# Isotropic surface energy in the grain-boundary rupture criterion

## Statement

A seed film of mean thickness $h$ on a flat, rigid liner consists of parallel strip grains of width $L$, separated by vertical boundaries of energy $\gamma_{gb}$. Each grain keeps its volume. If the surface energy has the same value $\gamma_0$ at every inclination, no equilibrium profile keeps the liner covered once

$$\frac{L}{h}\ \ge\ \Lambda_0=\frac{4\sin^2 b}{b-\sin b\cos b},\qquad \sin b=\frac{\gamma_{gb}}{2\gamma_0}<1 .$$

For small $b$, $\Lambda_0\to 6/b$.

The assumption examined here is isotropy. Let the surface energy instead depend on the inclination $\theta$ from the film plane as

$$\gamma(\theta)=\gamma_0\,[1+\varepsilon a(\theta)],\qquad a(\theta)=1-\cos4\theta,\qquad 0\le\varepsilon<\tfrac1{14}.$$

Now $\gamma_0$ is the energy of the flat top plane, and $b$ is still defined by $\sin b=\gamma_{gb}/(2\gamma_0)$. To first order in $\varepsilon$ the threshold becomes

$$\Lambda=\Lambda_0\,[1+\varepsilon C(b)],\qquad C(b)=\frac{2\left[(1-\cos4b)\tan b-b+\tfrac14\sin4b\right]}{b-\sin b\cos b},$$

with $C\to16$ for small $b$.

## Size in a film of thickness 8 nm with grains of width 50 nm

The film is a model of a Co seed layer with $h=$ 8 nm and $L=$ 50 nm. Its energies are assumed: $\gamma_{gb}/\gamma_0=$ 0.5 and $\varepsilon=$ 0.01. The results below therefore belong to the model. They follow from $b=$ 0.253 rad and $C=$ 15.1.

| Quantity | Isotropic | First-order corrected |
|---|---|---|
| Threshold $L/h$ | 23.5 | 27.1 |
| Threshold grain width at this $h$ (nm) | 188 | 217 |
| Metal left under the groove, $h-L/\Lambda$ (nm) | 5.88 | 6.15 |

The correction raises the threshold by 15.1 %. The film has $L/h=$ 6.25, which lies below both thresholds, so its liner stays covered in either case.

## Proof

**Energy.** Let one grain occupy $-L/2\le x\le L/2$, with an even surface profile $y(x)$ and height $y_0$ at its boundaries. Write $u=y-y_0$, so that $u(\pm L/2)=0$. Volume conservation gives $y_0=h-\bar u$, where $\bar u$ is the mean of $u$. With slope $p=u'=\tan\theta$ and $F(p)=\gamma(\theta)/(\gamma_0\cos\theta)$, the energy per unit strip length, counting one boundary per grain, is

$$E=\gamma_0\int_{-L/2}^{L/2}F(u')\,dx+\gamma_{gb}\,(h-\bar u).$$

The liner interface adds a constant. Since

$$F''(p)=\frac{\gamma+\gamma''}{\gamma_0}\cos^3\theta,\qquad \frac{\gamma+\gamma''}{\gamma_0}=1+\varepsilon(1+15\cos4\theta)>0,$$

$E$ is strictly convex in $u$, and its stationary profile is its unique minimum.

**Profile.** Set $g=\gamma_{gb}/(2\gamma_0)=\sin b$. The Euler–Lagrange equation, integrated with $u'(0)=0$, is

$$q\equiv F'(u')=\frac{\gamma\sin\theta+\gamma'\cos\theta}{\gamma_0}=-\frac{2gx}{L}.$$

**Where isotropy enters.** For constant $\gamma$ this reads $\sin\theta=-2gx/L$. The surface is then a circular arc that meets the boundary at inclination $b$. With anisotropy, both the arc and the edge angle change.

**Threshold.** Integrating by parts and substituting $x=-Lq/(2g)$ gives

$$\bar u=-\frac1L\int_{-L/2}^{L/2}x\,u'\,dx=\frac{L}{2g^2}J,\qquad J=\int_0^g q\,p(q)\,dq .$$

The groove touches the liner when $\bar u=h$, hence $\Lambda=2g^2/J$. For larger $L/h$ the unique minimum would need $y_0<0$. A profile with metal everywhere above the liner would have to be that minimum, so none exists.

For $\varepsilon=0$, $p=\tan\theta$ and $q=\sin\theta$, so

$$J_0=\int_0^b\sin^2\theta\,d\theta=\tfrac12(b-\sin b\cos b),$$

which gives $\Lambda_0$.

**First correction.** Define $G(q)=qp-F(p)$, for which $G'(q)=p$. Then

$$J=gG(g)-\int_0^gG\,dq .$$

Because $q=F'(p)$, the change of $p$ at fixed $q$ cancels to first order, and $\partial G/\partial\varepsilon=-\partial F/\partial\varepsilon|_p=-a(\theta)/\cos\theta$. At $\varepsilon=0$, where $q=\sin\theta$ and $dq=\cos\theta\,d\theta$,

$$\frac{\partial J}{\partial\varepsilon}=-\left[a(b)\tan b-\int_0^b a\,d\theta\right]
=-\left[(1-\cos4b)\tan b-b+\tfrac14\sin4b\right].$$

Since $\Lambda\propto1/J$, the relative change of $\Lambda$ is $-\varepsilon\,(\partial J/\partial\varepsilon)/J_0=\varepsilon C(b)$.

**Small angles.** The last bracket tends to $16b^3/3$ and $J_0$ to $b^3/3$. Hence $C\to16=a''(0)$, and

$$\Lambda\to\frac6b\,\frac{\gamma(0)+\gamma''(0)}{\gamma(0)} .$$

The low-energy top plane resists tilting through its stiffness $\gamma+\gamma''$. This makes the grooves shallower and raises the threshold.

**Check at finite $\varepsilon$.** Solving $q(\theta)=g$ for the edge angle and integrating $J$ without expansion gives a threshold of 27.17 for the model film, against 27.10 from the first-order formula.

$\varepsilon$ is varied in the figure from zero to just below its upper limit, at fixed $\gamma_{gb}/\gamma_0=$ 0.5, and the threshold $L/h$ is plotted with and without the expansion. Both curves start at the isotropic value $\Lambda_0$ and rise to more than twice that value. The first-order line stays slightly below the full result, and the gap widens as $\varepsilon$ grows.

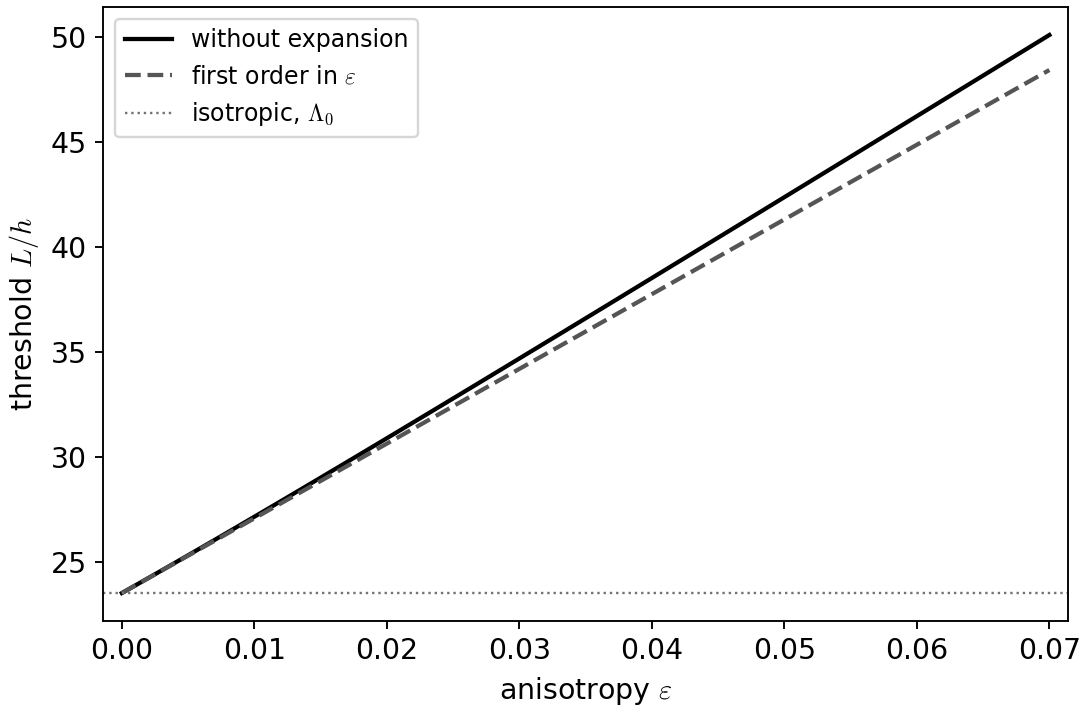

